# Two-shot sequential lateral solidification: limits and scaling of the stripe geometry

Two laser shots can turn a silicon film into long grains if each stripe melted by the second shot starts growing from grains made by the first. Three lengths decide whether this works: the stripe width $W$, the stripe period $P$ and the one-sided growth length $X$. For a second shot shifted by $P/2$, the conditions are

$$\frac P2<W<\min(P,2X),\qquad L=\frac P2<2X,$$

where $L$ is the final spacing of the grain boundaries that cross the growth direction.

## 1. Model and conventions

The coordinate $x$ runs across the stripes. The premises are:

- Each shot melts parallel stripes of width $W$ and period $P$ through the full film thickness $h$. Both shots have the same $W$, $P$ and $X$.
- The first stripes are centred at $x=0,\pm P,\pm2P,\dots$, and the second ones at $P/2$ plus multiples of $P$.
- Solid grows inward from both edges of a stripe at the same constant speed $v$, and the growing grains continue the crystal at the edge.
- After a time $\tau$ the remaining liquid nucleates and becomes fine-grained. Hence $X=v\tau$.
- Boundaries parallel to $x$ are not counted.

Sections 2 to 4 take vertical melt edges. Section 5 adds sloping edges.

The worked case is a silicon film with $h=$ 50 nm and $X=$ 2 µm. The chosen mask has $P=$ 5 µm and $W=$ 3.40 µm. With an assumed front speed of 10 m/s, nucleation comes after 200 ns, while the two fronts meet after $W/(2v)=$ 170 ns. The fronts therefore meet first.

## 2. Where the three conditions come from

**Growth.** Each front must cover half a stripe before nucleation, so $W/2<X$.

**Seeds.** Unmelted film must remain between neighbouring stripes of one shot, so $W<P$.

**Overlap.** The left edge of a second stripe lies at $(P-W)/2$. It must lie inside the first stripe, whose right edge is at $W/2$. This gives $(P-W)/2<W/2$, or $W>P/2$. The same condition makes the two sets of stripes cover the whole film.

After the first shot, fronts have met at $x=0$ and formed a boundary there. The second shot leaves a gap of width $P-W$ around $x=0$ unmelted, so this boundary survives. The new fronts meet at $x=P/2$. A grain between these two boundaries has the length

$$L=\underbrace{\frac{P-W}{2}}_{\text{kept from shot 1}}+\underbrace{\frac W2}_{\text{grown in shot 2}}=\frac P2 .$$

The width $W$ cancels: it decides whether the process works, while the period sets the spacing. Combining $P/2<W$ with $W<2X$ gives $L<2X$. The value $2X$ is a limit that is approached as $W$ approaches $2X$ and the overlap $W-P/2$ shrinks to zero.

## 3. Dimensional analysis and the process window

With vertical edges and exact placement, the geometry contains three lengths and therefore two independent ratios:

$$w=\frac WX,\qquad p=\frac PX,\qquad \frac p2<w<\min(p,2).$$

If $X$ doubles, a mask with doubled $W$ and $P$ occupies the same point of the $(p,w)$ plane. Speed and nucleation time enter through their product $v\tau$ alone.

The range of allowed widths is

$$\Delta W=\min(P,2X)-\frac P2=
\begin{cases}P/2,&P\le 2X\\[2pt] 2X-P/2,&2X\le P<4X.\end{cases}$$

| Period | Upper limit of $W$ | Range of widths | Spacing |
|---|---|---|---|
| $P<2X$ | $P$, set by seeds | $P/2$, grows with $P$ | below $X$ |
| $P=2X$ | both limits coincide | $X$, the maximum | $X$ |
| $2X<P<4X$ | $2X$, set by growth | $2X-P/2$, shrinks with $P$ | between $X$ and $2X$ |
| $P\ge4X$ | $2X$, set by growth | none | no complete process |

The crossover at $P=2X$ separates a window limited by the mask from one limited by the melt. Below it, a change in $X$ leaves the window unchanged as long as $2X$ stays above $P$. Above it, a loss $\Delta X$ lowers the upper limit of $W$ by $2\Delta X$.

For the worked case the crossover lies at $P=$ 4 µm and the window closes at 8 µm. The chosen period lies between them. Its widths run from 2.50 to 4 µm, and its spacing is 2.50 µm. At the chosen $W$, the growth length may fall by the fraction $1-W/(2X)=$ 0.150 before the growth condition reaches its limit.

The stripe width $W/X$ is plotted against the period $P/X$ for vertical edges and exact placement, with its upper limit from seeds or growth and its lower limit from overlap. Between the two limits lie the allowed widths, whose range is largest at $P=2X$ and closes at $P=4X$. The chosen mask, at $P/X=$ 2.50 and $W/X=$ 1.70, sits in the part of the window where growth sets the upper limit.

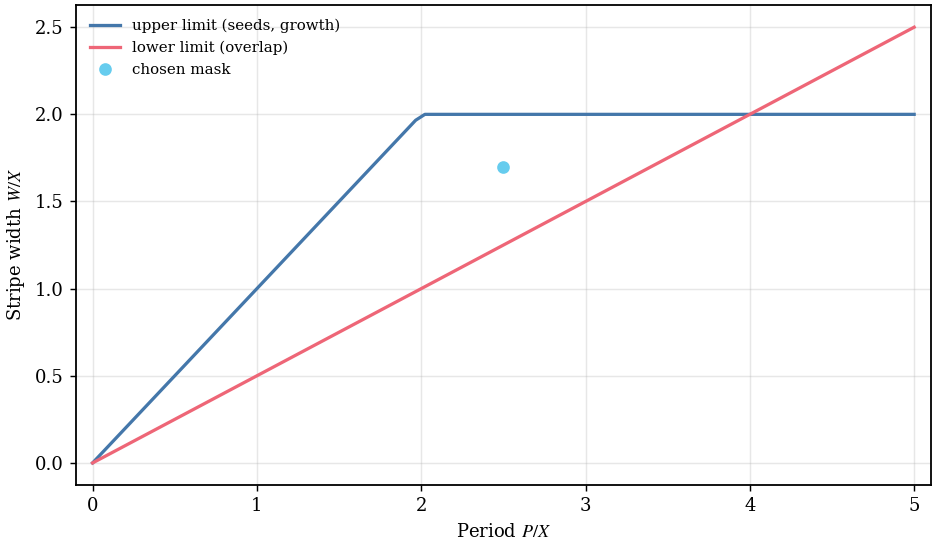

## 4. Outside the window: how the defects grow

Let $f$ be the fraction of the film area that is either never melted or fine-grained after both shots.

**Stripes too narrow.** For $W<P/2$ and $W\le2X$, the two shots cover $2W$ of each period, so

$$f=1-\frac{2W}{P}.$$

Near the limit, with $W=P/2-a$, this is $f=2a/P$. The defect area grows linearly with the missing width.

**Stripes too wide for the growth length.** Take $W>2X$, $P/2\le W<P$. Each shot creates a fine-grained band of width $W-2X$ at the stripe centre. The band from the second shot stays. The band from the first shot survives where it lies in the unmelted gap of width $P-W$. Therefore

$$f=\frac{(W-2X)+\min(W-2X,\;P-W)}{P}.$$

The two arguments of the minimum are equal at $W=X+P/2$, which gives two regimes:

$$f=\begin{cases}\dfrac{2(W-2X)}{P},&W\le X+P/2\\[8pt] 1-\dfrac{2X}{P},&W\ge X+P/2.\end{cases}$$

In the first regime the second shot still starts from long grains. In the second regime the gap is entirely fine-grained, so the second shot starts from fine grains. The fraction $f$ then no longer depends on $W$, because a wider band from the second shot is balanced by a narrower gap.

For the chosen period, a stripe widened to 4.20 µm lies in the first regime and gives $f=$ 0.0800.

**Period too long.** For $P>4X$ take a width between $2X$ and $P/2$. The unmelted part per period is $P-2W$ and the fine-grained part is $2(W-2X)$. In their sum $W$ cancels:

$$f_{\min}=\frac{P-4X}{P}=1-\frac{4X}{P}.$$

This is the minimum: narrower stripes give $1-2W/P$ with $W<2X$, and wider ones give the larger values of the preceding case. Writing $P=4X(1+\eta)$ gives $f_{\min}=\eta/(1+\eta)$, which starts as $\eta$ for small $\eta$. A period of 9 µm in the worked film would leave at least the fraction 0.111 defective.

## 5. Corrections from film thickness and placement

### Sloping melt edges

Let $W$ now denote the width at the top surface. Suppose each melt edge is a plane that moves inward by $c\,z$ at depth $z$, and that the fronts keep this slope while growing. The stripe is then narrower at the bottom by

$$b=2ch .$$

The top has the longest growth path and the narrowest gap, so the upper limits on $W$ stay as they were. Overlap must hold at the bottom, which changes the lower limit to $W-b>P/2$. The spacing limit becomes

$$L<2X-b=2X\left(1-\frac{ch}{X}\right).$$

The leading effect of thickness at fixed $X$ is thus linear in $h/X$. For an assumed slope $c=$ 1, $b=$ 0.100 µm and the relative correction $ch/X$ is 0.0250.

If the lower limit is missed by $a=P/2+b-W$, with $0<a\le b$, an unmelted wedge remains near the bottom. The uncovered width at depth $z$ is $P-2W+4cz$, which is positive below $z_0=(2W-P)/(4c)$. Its cross-section per period is

$$A=\int_{z_0}^{h}(P-2W+4cz)\,dz=\frac{a^2}{2c},$$

and its volume fraction is $A/(Ph)=a^2/(bP)$. The loss starts quadratically. For $a\ge b$, as long as the melt still reaches the bottom, the whole depth contributes and the fraction is $(2a-b)/P$. The crossover from quadratic to linear lies at $a=b$, or $W=P/2$, where the fraction is $b/P=$ 0.0200 in the worked case.

### Placement error

Let the second shot be shifted by $P/2+\delta$. Its fronts meet at $P/2+\delta$, while the old boundaries remain at multiples of $P$. The spacings alternate:

$$L_\pm=\frac P2\pm\delta .$$

The mean spacing stays $P/2$. Two conditions limit the error:

- Overlap at the bottom requires $|\delta|<W-b-P/2$.
- The old boundary lies in the unmelted gap at every depth if $|\delta|<(P-W)/2$.

For errors up to $|\delta|=d$, the process window becomes

$$\frac P2+b+d<W<\min(P-2d,\;2X).$$

A suitable width exists if

$$b+3d<\frac P2<2X-b-d .$$

The first inequality is a lower limit on the spacing, absent from the ideal geometry. The two limits meet at $d=(X-b)/2$, so no mask tolerates a larger error under these premises.

With an assumed $d=$ 0.200 µm, the allowed spacing runs from 0.700 to 3.70 µm. The chosen mask has an allowed width between 2.80 and 4 µm. At the full error its spacings are 2.30 and 2.70 µm.

### The width with the largest tolerance

At fixed $P$, the overlap limit rises with $W$ and the gap limit falls. The smaller of the two is largest where they are equal:

$$W_*=\frac23(P+b),\qquad d_*=\frac P6-\frac b3 .$$

This holds for $P>2b$ and $W_*<2X$, that is, for $P<3X-b$. For longer periods, growth prevents $W$ from reaching $W_*$. The tolerance then approaches

$$d_*=2X-b-\frac P2$$

as $W$ approaches $2X$. Tolerance therefore rises with slope $1/6$ in $P$, peaks at $P=3X-b$, and falls with slope $-1/2$.

For the worked case the peak lies at 5.90 µm. At the chosen period, $W_*=$ 3.40 µm and $d_*=$ 0.800 µm. The chosen width is this best value.

## 6. Large displacement: a different spacing law

Return to vertical edges, $b=0$, and let the displacement satisfy

$$\frac{P-W}{2}<|\delta|<W-\frac P2 .$$

The unmelted gap now lies entirely on one side of the old boundary, within grains of the first shot. The second shot erases the old boundary. Growth then proceeds in both directions from the same seed grain, and each grain reaches the length

$$L=(P-W)+2\,\frac W2=P .$$

Such a displacement exists if $W>2P/3$. With $W<2X$ this gives $L=P<3X$. The limit $L<2X$ thus belongs to the half-period shift and to displacements small enough to keep the old boundary.

For the chosen mask with vertical edges, this regime lies between displacements of 0.800 and 0.900 µm. Crossing the lower value changes the pattern from two boundaries per period to one.

## 7. Choosing a mask

1. Choose the wanted spacing $L$ and set $P=2L$.
2. Check that $b+3d<L<2X-b-d$, using the smallest $X$ expected across the film.
3. If $P<3X-b$, set $W=\frac23(P+b)$. Otherwise choose $W$ below $2X$ and above $P/2+b+d$.
4. Keep the difference $2X-W$ as the reserve against a shorter growth length. In the worked case it is 0.600 µm.

Step 4 competes with large spacing. Since $W>L+b+d$, the reserve is smaller than $2X-L-b-d$, so each added micrometre of spacing lowers this upper bound on the reserve by one micrometre.